# Narrow and deep limits of the sech-squared well

A particle of mass $m$ moves along $x$ in the well

$$V(x)=-V_0\,\mathrm{sech}^2(ax),\qquad V_0>0,\; a>0 .$$

Energies are counted from the flat potential far from the well, so a bound level has $E<0$. The length $1/a$ sets the width. Two abbreviations are used throughout:

$$\varepsilon=\frac{\hbar^2a^2}{2m},\qquad \lambda(\lambda+1)=\frac{V_0}{\varepsilon}=\frac{2mV_0}{\hbar^2a^2},\qquad \lambda>0 .$$

The setting is a model of a thin Ge insertion in Si. The insertion is taken as an attractive well for holes, with hole energy counted positive into the valence band and no motion in the plane of the layer. The model has one band and the same mass everywhere. Its assumed parameters are a depth $V_0$ of 0.4 eV, a mass of 0.2 electron masses and a width $1/a$ of 0.2 nm. All energies computed below belong to this model.

## The levels

Write $E=-\varepsilon\mu^2$ with $\mu>0$, and let $u=\tanh(ax)$. The substitution $\psi=(1-u^2)^{\mu/2}F(u)$ turns the Schrödinger equation into

$$(1-u^2)F''-2(\mu+1)uF'+\left[\lambda(\lambda+1)-\mu(\mu+1)\right]F=0 .$$

With $s=(1-u)/2$ this is the hypergeometric equation with parameters

$$\alpha=\mu-\lambda,\qquad \beta=\mu+\lambda+1,\qquad \gamma=\mu+1 .$$

Decay at $x\to+\infty$, where $s\to0$, selects $F={}_2F_1(\alpha,\beta;\gamma;s)$.

**Predict:** what must happen to this series for $\psi$ to decay at $x\to-\infty$ as well?

At $s\to1$ the series behaves as

$$F\simeq\frac{\Gamma(\mu+1)\Gamma(\mu)}{\Gamma(\alpha)\Gamma(\beta)}(1-s)^{-\mu},$$

which makes $\psi$ grow as $(1-s)^{-\mu/2}$ unless the coefficient vanishes. Since $\beta>0$, this requires a pole of $\Gamma(\alpha)$, so $\alpha=-n$ with $n=0,1,2,\dots$ The series then ends as a polynomial, and

$$E_n=-\varepsilon(\lambda-n)^2,\qquad 0\le n<\lambda .$$

The lowest state is $\psi_0\propto\mathrm{sech}^{\lambda}(ax)$.

## A wrong attempt

**This attempt is wrong. It contains a false step and ends in a false answer.** The aim is the level of an attractive delta well, used as a model of the thin insertion.

> **W1.** The lowest level is $E_0=-\varepsilon\lambda^2$, with $\lambda(\lambda+1)=2mV_0/(\hbar^2a^2)$.
>
> **W2.** A delta well is infinitely narrow. Keep $V_0$ at its value and let $a\to\infty$. Then $\lambda\to0$, with $\lambda\simeq 2mV_0/(\hbar^2a^2)$.
>
> **W3.** Therefore
> $$E_0\simeq-\frac{\hbar^2a^2}{2m}\left(\frac{2mV_0}{\hbar^2a^2}\right)^2=-\frac{2mV_0^2}{\hbar^2a^2}\to0 .$$
>
> **W4.** An attractive delta well has no level below zero, and the thin insertion binds no hole: its binding energy is 0.

**Predict:** before reading on, find a way to test W4 that does not use the sech-squared well at all.

## The symptom

Solve the delta well directly. Take $V(x)=-g\,\delta(x)$ with $g>0$; the strength $g$ has the dimension energy times length. A bound state that decays on both sides and is continuous at the origin is $\psi\propto e^{-\kappa|x|}$ with $E=-\hbar^2\kappa^2/(2m)$.

Integrate the Schrödinger equation over a small interval around $x=0$ and shrink the interval. The term with $E$ drops out, and

$$-\frac{\hbar^2}{2m}\left[\psi'(0^+)-\psi'(0^-)\right]=g\,\psi(0).$$

The jump of the slope is $-2\kappa\psi(0)$. Hence

$$\kappa=\frac{mg}{\hbar^2},\qquad E=-\frac{mg^2}{2\hbar^2}<0 .$$

A delta well of any strength $g>0$ has a level below zero. This contradicts W4.

There is a second symptom. For every finite $a$ the equation in W1 gives $\lambda>0$, so $E_0<0$. The insertion has a finite width, and its level cannot lie at zero.

## The faulty line

**Predict:** which of W1 to W4 is the first false line? Compute the area of the well before you decide.

The area is

$$\int_{-\infty}^{\infty}V_0\,\mathrm{sech}^2(ax)\,dx=\frac{2V_0}{a}.$$

At fixed $V_0$ it tends to zero as $a\to\infty$. The faulty line is **W2**: it narrows the well without keeping its area, so the sequence ends in a delta well of strength zero.

The algebra of W3 is sound for the sequence that W2 chose. Put $g=2V_0/a$ into the delta formula:

$$-\frac{m}{2\hbar^2}\left(\frac{2V_0}{a}\right)^2=-\frac{2mV_0^2}{\hbar^2a^2}.$$

This is the expression in W3. The level goes to zero because the strength does.

## The mended derivation

**Predict:** if the area $g=2V_0/a$ is to stay fixed, how must $V_0$ change with $a$?

It must grow in proportion to $a$:

$$V_0=\frac{ga}{2}.$$

For any bounded continuous function $f$, the substitution $y=ax$ gives

$$\int_{-\infty}^{\infty}V(x)f(x)\,dx=-\frac g2\int_{-\infty}^{\infty}\mathrm{sech}^2(y)\,f(y/a)\,dy\;\to\;-g\,f(0),$$

because the integral of $\mathrm{sech}^2y$ is 2. The potential now tends to $-g\,\delta(x)$.

Insert $V_0=ga/2$ into the definition of $\lambda$:

$$\lambda(\lambda+1)=\frac{mg}{\hbar^2a}\quad\Longrightarrow\quad \lambda a=\frac{mg}{\hbar^2(1+\lambda)} .$$

As $a\to\infty$, $\lambda\to0$ while $\lambda a\to mg/\hbar^2$. Holding $\lambda a$ fixed instead of $g$ leads to the same limit, since $g=\hbar^2\lambda a(1+\lambda)/m$.

The lowest level follows without approximation:

$$E_0=-\frac{\hbar^2(\lambda a)^2}{2m}=-\frac{mg^2}{2\hbar^2}\,\frac{1}{(1+\lambda)^2}\;\to\;-\frac{mg^2}{2\hbar^2}.$$

**Predict:** how many levels survive?

The condition $n<\lambda$ admits $n=0$ alone as soon as $\lambda\le1$. One level remains. Its wave function has the matching limit,

$$\mathrm{sech}^{\lambda}(ax)=2^{\lambda}e^{-\lambda a|x|}\left(1+e^{-2a|x|}\right)^{-\lambda}\to e^{-\kappa|x|},\qquad \kappa=\frac{mg}{\hbar^2}.$$

The two sequences can be compared in numbers. Both start from the model insertion, whose strength $g$ is 0.160 eV nm, and pass through two narrower assumed widths.

The lowest levels of the two sequences move apart as the well narrows: at fixed $V_0$ the level rises towards zero, while at fixed $g$ it sinks towards the delta-well level, marked by the horizontal line. The curves show $E_0$ against the width $1/a$ for a mass of 0.2 electron masses, one with $V_0$ held at 0.4 eV and the other with $g$ held at 0.160 eV nm.

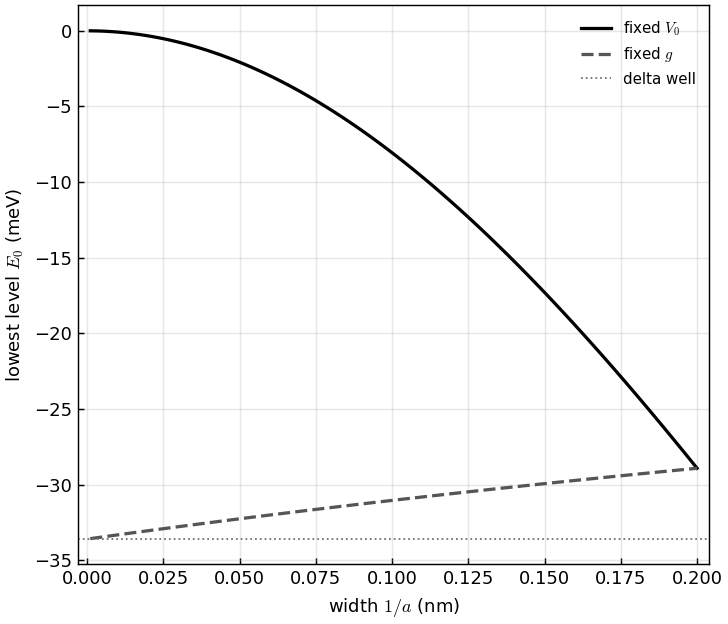

| $1/a$ (nm) | $E_0$ at fixed $V_0$ (meV) | $V_0$ at fixed $g$ (eV) | $E_0$ at fixed $g$ (meV) |
|---|---|---|---|
| 0.2 | −28.9 | 0.4 | −28.9 |
| 0.1 | −8.06 | 0.800 | −31.0 |
| 0.05 | −2.08 | 1.60 | −32.3 |
| limit 0 | 0 | grows without bound | −33.6 |

## The opposite limit: an oscillator

The same spectrum has a second limit, and again the held quantity decides the answer. Near its bottom the well is

$$V(x)=-V_0+V_0a^2x^2+\dots$$

Comparison with $\tfrac12m\omega^2x^2$ gives

$$\omega=a\sqrt{\frac{2V_0}{m}},\qquad \hbar\omega=2\sqrt{\varepsilon V_0}.$$

**Predict:** which combination of $V_0$ and $a$ must be held if the well is to become an oscillator of given frequency?

It is $a^2V_0$. Let $V_0\to\infty$ and $a\to0$ with this product fixed; then $\varepsilon\to0$ and $\lambda\to\infty$. Measured from the bottom, the levels are

$$E_n+V_0=\varepsilon\left[\lambda(\lambda+1)-(\lambda-n)^2\right]
=\varepsilon\left[(2\lambda+1)\left(n+\tfrac12\right)-\left(n^2+n+\tfrac12\right)\right].$$

Since $(2\lambda+1)^2=1+4V_0/\varepsilon$, the first coefficient is

$$\varepsilon(2\lambda+1)=\sqrt{(\hbar\omega)^2+\varepsilon^2}.$$

It exceeds $\hbar\omega$ by less than $\varepsilon^2/(2\hbar\omega)$. At fixed $n$ and to first order in $\varepsilon$,

$$E_n+V_0\simeq\hbar\omega\left(n+\tfrac12\right)-\varepsilon\left[\left(n+\tfrac12\right)^2+\tfrac14\right]\;\to\;\hbar\omega\left(n+\tfrac12\right).$$

The anharmonicity, defined as the coefficient of $-(n+\tfrac12)^2$, is $\varepsilon=\hbar^2a^2/(2m)$.

As an example, keep the depth and mass of the model and take a broad well with an assumed $1/a$ of 5 nm. Then $\lambda$ is 6.76, and the well holds 7 levels. The oscillator quantum $\hbar\omega$ is 110 meV and the anharmonicity is 7.62 meV.

**Predict:** is the lowest spacing $E_1-E_0$ larger or smaller than $\hbar\omega$?

The term $n^2+n+\tfrac12$ rises by 2 from $n=0$ to $n=1$, so

$$E_1-E_0=\sqrt{(\hbar\omega)^2+\varepsilon^2}-2\varepsilon .$$

This is smaller than $\hbar\omega$. For the broad well it equals 95.4 meV.

## The size of the error in the thin insertion

Return to the width of 0.2 nm. Here $\lambda$ is 0.0779, so the insertion has a single level. Three answers can be set side by side:

| Treatment | $E_0$ (meV) |
|---|---|
| Wrong attempt, limit at fixed $V_0$ | 0 |
| Delta well with the area of the insertion | −33.6 |
| Sech-squared well at its finite width | −28.9 |

The wrong attempt places the level too high by 28.9 meV, which is the whole binding energy. The delta well with the correct area places it too low by 4.68 meV, because it omits the factor $1/(1+\lambda)^2$.

**Predict:** what does the wrong attempt say about the extent of the bound state?

With $E=0$ the decay constant is zero and the decay length is infinite. The finite well has the decay length $1/(\lambda a)$, which is 2.57 nm.

The error also enters the thermal occupation. At 300 K the Boltzmann factor of the bound level, relative to a state at $E=0$, is $e^{-E_0/(k_BT)}$, which is 3.06. The wrong attempt gives 1.

The insertion itself has a fixed depth and a finite width. Replacing it by a delta well means giving that delta well the insertion's own area, $g=2V_0/a$; the limit is then taken through wells that share this area.